FIXED SPIN MOMENT AND THE METAMAGNETIC JUMP IN AN EXPANDED FCC METAL

1. The system and the claim

The model system is an fcc metal with one atom per primitive cell, of the kind of a palladium contact layer, held at an isotropically expanded lattice spacing. Its magnetic coefficients are assumed, so every number below belongs to the model.

Conventions:

• N↑ and N↓ are the electron numbers per cell. Spin ↑ has its magnetic moment along the field B. The total N = N↑ + N↓ is fixed, and M = N↑ − N↓.
• The g-factor is 2, so the moment per cell is μ_B M and the field energy is −μ_B B M. We write h = μ_B B.
• E(M) is the lowest zero-field energy per cell at given N and M, with E(0) = 0. All cells carry the same spin densities, the spins are collinear, spin-orbit coupling is left out, the temperature is zero and the nuclei are fixed.
• μ↑ and μ↓ are the Fermi levels of the two spins in the Kohn-Sham equations written without the field term.

Reversing all spins leaves the zero-field energy unchanged, so E(−M) = E(M). The model keeps three even terms, for all real M:

E(M) = aM²/2 + bM⁴/4 + cM⁶/6, with b < 0 and c > 0.

Define r = ac/b². There are two claims.

Claim 1. At the moment selected by a field B,
dE/dM = (μ↑ − μ↓)/2 = μ_B B.

Claim 2. For r < 3/16 the metal has a moment without a field. For 3/16 < r < 9/20 it has none at zero field, but M jumps at a nonzero field. For r ≥ 9/20 M varies continuously with field.

Two derivations follow. The first works with multipliers and curvature, the second with straight lines that touch the energy curve from below.

2. First derivation: multipliers and curvature

Step 1. Hold both spin populations fixed.

Minimise the functional E[n↑, n↓] over the spin densities with two constraints: the integral of n↑ over the cell is N↑, and that of n↓ is N↓.

Predict: how many Lagrange multipliers appear?

Two, one for each constraint. The stationary densities obey

δE/δn↑(r) = μ↑ and δE/δn↓(r) = μ↓.

To identify these constants, split E into the non-interacting kinetic energy T_s and the rest. The condition becomes δT_s/δnσ + vσ = μσ, where vσ is the Kohn-Sham potential. This is also the condition for non-interacting electrons in vσ. Adding a small amount of charge to them costs the Fermi level per electron, so μσ is the Fermi level of spin σ. The step takes both levels to lie inside partly filled bands, where adding and removing charge cost the same.

Step 2. Change M and keep N.

Predict: if M grows by dM, by how much does N↑ grow?

From N↑ = (N + M)/2 and N↓ = (N − M)/2 we get dN↑ = dM/2 and dN↓ = −dM/2. The first-order energy change is the sum over spins of the integral of (δE/δnσ) δnσ. Each derivative is a constant, so

dE = μ↑ dN↑ + μ↓ dN↓ = (μ↑ − μ↓) dM/2.

Hence dE/dM = (μ↑ − μ↓)/2.

Step 3. Switch on the field.

The energy in the field is E(M) − hM. Its minimum over M requires dE/dM = h = μ_B B. Claim 1 follows.

Pause for a check. Let each spin contribute kNσ^(5/3), with k > 0, and let the interaction contribute −JM²/4.

Predict: what are the two Fermi levels?

Differentiating with respect to N↑ and N↓ gives

μ↑ = (5/3)kN↑^(2/3) − JM/2,
μ↓ = (5/3)kN↓^(2/3) + JM/2.

Half their difference is (5/6)k[N↑^(2/3) − N↓^(2/3)] − JM/2. Differentiating the total energy with respect to M at fixed N gives the same expression.

Step 4. Find where the energy curve bends downward.

The second derivative is E″ = a + 3bM² + 5cM⁴. Completing the square in M² gives

E″ = 5c[M² − 3|b|/(10c)]² + a − 9b²/(20c).

Predict: for which r does E″ become negative somewhere?

The bracket vanishes at the positive value M² = 3|b|/(10c). The lowest value of E″ is therefore a − 9b²/(20c), which is negative when r < 9/20. For r > 9/20 the curve bends upward everywhere. At r = 9/20 E″ vanishes at two isolated values of M, and E′ still increases strictly. In both cases E′(M) = h has one solution for each h, and that solution varies continuously. There is no jump for r ≥ 9/20.

Step 5. Find where a moment lowers the zero-field energy.

Divide E by M² and complete the square again:

E/M² = (c/6)[M² − 3|b|/(4c)]² + κ, with κ = a/2 − 3b²/(32c).

Predict: what does the sign of κ decide?

If κ < 0, then E is negative at M² = 3|b|/(4c), so the global zero-field minimum has M ≠ 0. This is r < 3/16. If κ > 0, then E ≥ κM², and M = 0 is the one global zero-field minimum. This is r > 3/16.

Step 6. Put the two conditions together.

Take 3/16 < r < 9/20. Then a > 0, so E″ is positive at M = 0, and by Step 4 it is negative on some interval of positive M. A minimum of E − hM needs E″ ≥ 0, so no field selects a moment inside that interval.

Predict: can the selected moment pass from one side of the interval to the other continuously?

First locate the ends of its path. At a global minimum for h > 0, E(M) − hM is at most its value at M = 0, which is zero. With E ≥ κM² this gives κM² ≤ hM, hence M ≤ h/κ. For small h the moment therefore lies below the interval. For large h the condition E′(M) = h forces M above any chosen bound, since E′ is bounded on every bounded range of M. A continuous path from one end to the other would enter the interval, which is excluded. So M jumps, and it does so at h > 0. Claim 2 follows.

3. Second derivation: lines that touch from below

This derivation starts again from the definition of E(M). It uses neither the multipliers nor the curvature of the first.

Step 1. Minimise in two stages.

The lowest energy in the field can be found by first minimising at each M and then over M:

G(h) = minimum over M of [E(M) − hM].

Let m be a minimising moment. Then for every M

E(M) ≥ E(m) + h(M − m).

Predict: what does this inequality say about the graph of E?

A straight line of slope h lies on or below the graph and touches it at m. If E has a derivative at m, it equals the slope of the line. Hence dE/dM = h = μ_B B at the selected moment.

Step 2. Recover the two Fermi levels.

In the field the spins exchange electrons freely, and the Kohn-Sham potentials are v↑ − h and v↓ + h. Both spins fill to a common level μ: if the levels differed, moving a little charge from the higher to the lower would reduce the energy to first order.

Predict: what happens to the orbitals when the constants −h and +h are removed from the potentials?

They do not change, because a constant shifts energies alone. The ↑ levels rise by h and the ↓ levels fall by h:

μ↑ = μ + h and μ↓ = μ − h.

So (μ↑ − μ↓)/2 = h, and Claim 1 is complete.

Step 3. Describe a jump as a double contact.

Write the inequality of Step 1 for two fields h₁ < h₂ with minimising moments M₁ and M₂, and insert each moment into the other's inequality. Adding the two results gives (h₂ − h₁)(M₂ − M₁) ≥ 0. The moment never falls as the field grows.

At a jump the moments just below and just above are both minimisers, so one line touches the graph at two points m₁ < m₂. Conversely, if a line of slope h touches at m₁ and m₂, then lower fields select M ≤ m₁ and higher fields select M ≥ m₂, which is a jump.

Predict: what signs do m₁ and m₂ have when h > 0?

Both are positive. A negative M is beaten by −M, which has the same E and a lower field energy. At M = 0 the slope of E − hM is −h, so a small positive M is better.

Step 4. Factorise.

Let D(M) = E(M) − hM − G(h). This polynomial is never negative and vanishes at m₁ and m₂.

Predict: can m₁ be a simple root?

No, because D would change sign there. Both roots are at least double, which accounts for four of the six degrees. With s = m₁ + m₂ and P = m₁m₂,

D = (c/6)(M² − sM + P)²(M² + pM + q).

E has no M⁵ term, which gives p = 2s. It has no M³ term, which gives q = s² + P. The last factor is therefore (M + s)² + P, which is positive. So D ≥ 0 holds, with contact at m₁ and m₂ alone. The remaining powers give

b = c(2P − 4s²/3),
a = (c/3)(s⁴ − s²P + 3P²),
h = (c/3)s³P.

Step 5. Let the geometry set the limits.

Put t = P/s². The moments are positive, so t > 0. They differ, so s² − 4P = (m₂ − m₁)² > 0 and t < 1/4. Inserting P = ts² gives

r = 3(1 − t + 3t²)/[4(2 − 3t)²],
dr/dt = 3(4 + 9t)/[4(2 − 3t)³].

Predict: what range of r corresponds to 0 < t < 1/4?

The derivative is positive there, so r rises steadily from 3/16 at t = 0 to 9/20 at t = 1/4. A jump at h > 0 therefore requires 3/16 < r < 9/20. Conversely, each r in this range fixes one t. The given b and c then fix s through

s² = 3|b|/[2c(2 − 3t)],

and the value of r makes a agree too. The line exists, and so does the jump, at one positive field.

The two ends have a direct meaning. At t = 1/4 the two contact points merge and the jump has zero height. At t = 0 the lower contact reaches M = 0 and the jump field is zero.

Step 6. Treat spontaneous order the same way.

At h = 0 the touching line is horizontal. If the metal orders, the line touches at M = ±m₀ and passes below E(0). With u = m₀²,

E − G(0) = (c/6)(M² − u)²(M² + wu).

Predict: what sign has w?

At M = 0 the right side is cwu³/6, and it must be positive, so w > 0. Comparing powers gives b = −(2c/3)(2 − w)u and a = (c/3)(1 − 2w)u². Since b < 0, w < 2. Then

r = 3(1 − 2w)/[4(2 − w)²],
dr/dw = −3(1 + w)/[2(2 − w)³].

As w grows from 0 to 2, r falls steadily from 3/16 without a lower bound. Each r < 3/16 thus has one such w, and no r ≥ 3/16 has one. Spontaneous order occurs for r < 3/16, and Claim 2 is recovered.

4. Use the result on the expanded metal

Let η be the isotropic linear strain measured from the unexpanded lattice. The model takes b and c as constant and a = a₀ − kη. The assumed values per atom are a₀ = 60 meV, k = 1000 meV, b = −400 meV and c = 4000 meV.

Predict: which limit is reached first on expansion, r = 9/20 or r = 3/16?

Expansion lowers a and hence r, so the upper limit comes first:

Field-induced jump begins: η = 4.20 %
Spontaneous order begins: η = 5.25 %

Choose η = 4.8 %, between the two. Then a = 12 meV and r = 0.300.

To find the jump, solve the relation between r and t. Clearing the denominator gives

9(4r − 1)t² − 3(16r − 1)t + 16r − 3 = 0.

The root that runs from 0 to 1/4 across the window can be written without a vanishing denominator:

t = 2(16r − 3)/{3[16r − 1 + √(80r − 11)]}.

For the chosen strain t = 0.162. The formulas of Steps 4 and 5 then give:

Moment just below the jump: 0.0640 μ_B per atom
Moment just above the jump: 0.251 μ_B per atom
Field energy h at the jump: 0.668 meV
Field B at the jump: 11.5 T

Predict: how far apart are the Fermi levels μ↑ and μ↓ on the two sides of the jump?

By Claim 1 the separation is 2h on both sides, here 1.34 meV. The moment is discontinuous, while the separation is not.

There is a second way to check the field. Since D vanishes at both contacts, E(m₂) − E(m₁) = h(m₂ − m₁). The integral of E′ from m₁ to m₂ therefore equals the area of a rectangle of height h. This is the equal-area rule for the curve of h against M.

Predict: does each local minimum disappear exactly at the jump field?

It does not. The local minima end where E″ = 0, that is at

M² = [3|b| ± √(9b² − 20ac)]/(10c).

Inserting these moments into E′ gives the fields. The low-moment minimum survives up to 14.7 T, and the high-moment minimum survives down to 7.62 T. The jump field found above lies between them. It marks where the two minima have equal energy.

Step 6 of the first derivation, where the moment has to jump across the interval of negative E″, is illustrated by the field B = E′(M)/μ_B plotted against M at the fixed strain η = 4.8 %, with the assumed b and c. The curve falls in that interval, and its maximum and minimum are the fields at which the local minima end. The horizontal line at the jump field joins m₁ to m₂ and encloses equal areas with the curve above and below it.

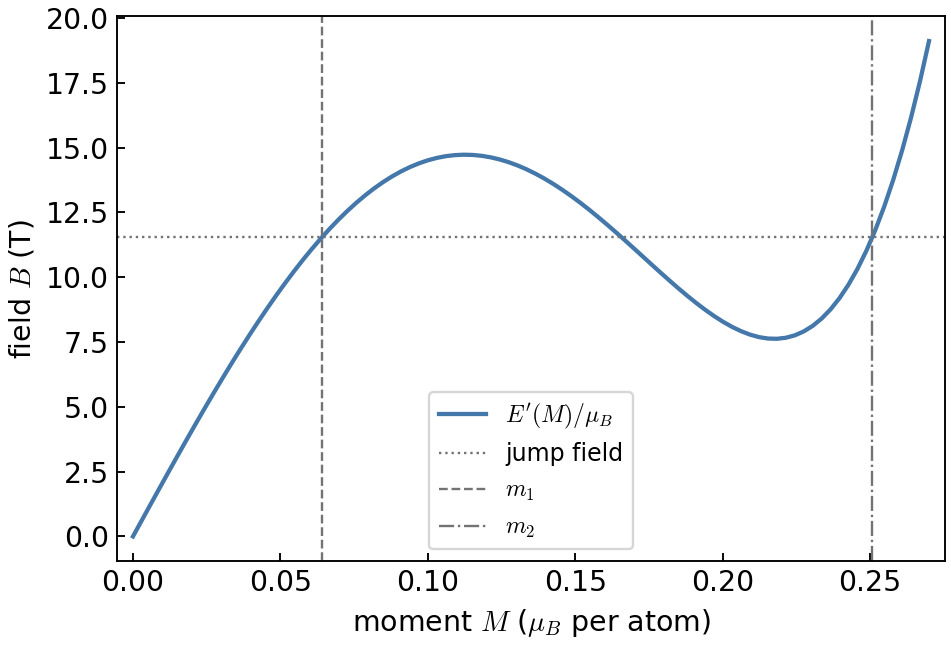

Exercise. Expand the model further until r = 1/4. Find t, the strain and the jump field before reading on.

Answer. The square root is 3, so t = 2/(3·6) = 1/9. The strain is 5 % and the jump field is 6.22 T. This is lower than at the first strain.

5. What each derivation assumes

Both derivations assume equal spin densities in all cells, collinear spins, zero temperature, fixed nuclei and a uniform field that acts on the spins alone. For Claim 2 both assume the sixth-order energy with b < 0 and c > 0.

The first derivation also assumes that the energy functional has derivatives with respect to both spin densities, and that both Fermi levels lie inside bands. In return, dE/dM = (μ↑ − μ↓)/2 holds at every fixed M where these premises hold, including moments that no field selects. At such a moment h is the field that makes E − hM stationary, without making it a global minimum. The argument for the jump uses the signs of E and E″ and the continuity of the path. It proves that a jump exists without locating it.

The second derivation assumes that m is a global minimum in some field. It needs a derivative of E to turn the slope of the touching line into dE/dM, and a common Fermi level in the field to bring in μ↑ and μ↓. It does not establish dE/dM = (μ↑ − μ↓)/2 for moments between m₁ and m₂, because no field selects them: lower fields select M ≤ m₁, higher fields select M ≥ m₂, and at the jump field D is positive between the contacts. Its factorisation relies on the polynomial having degree six. That premise yields the jump field and both moments in closed form.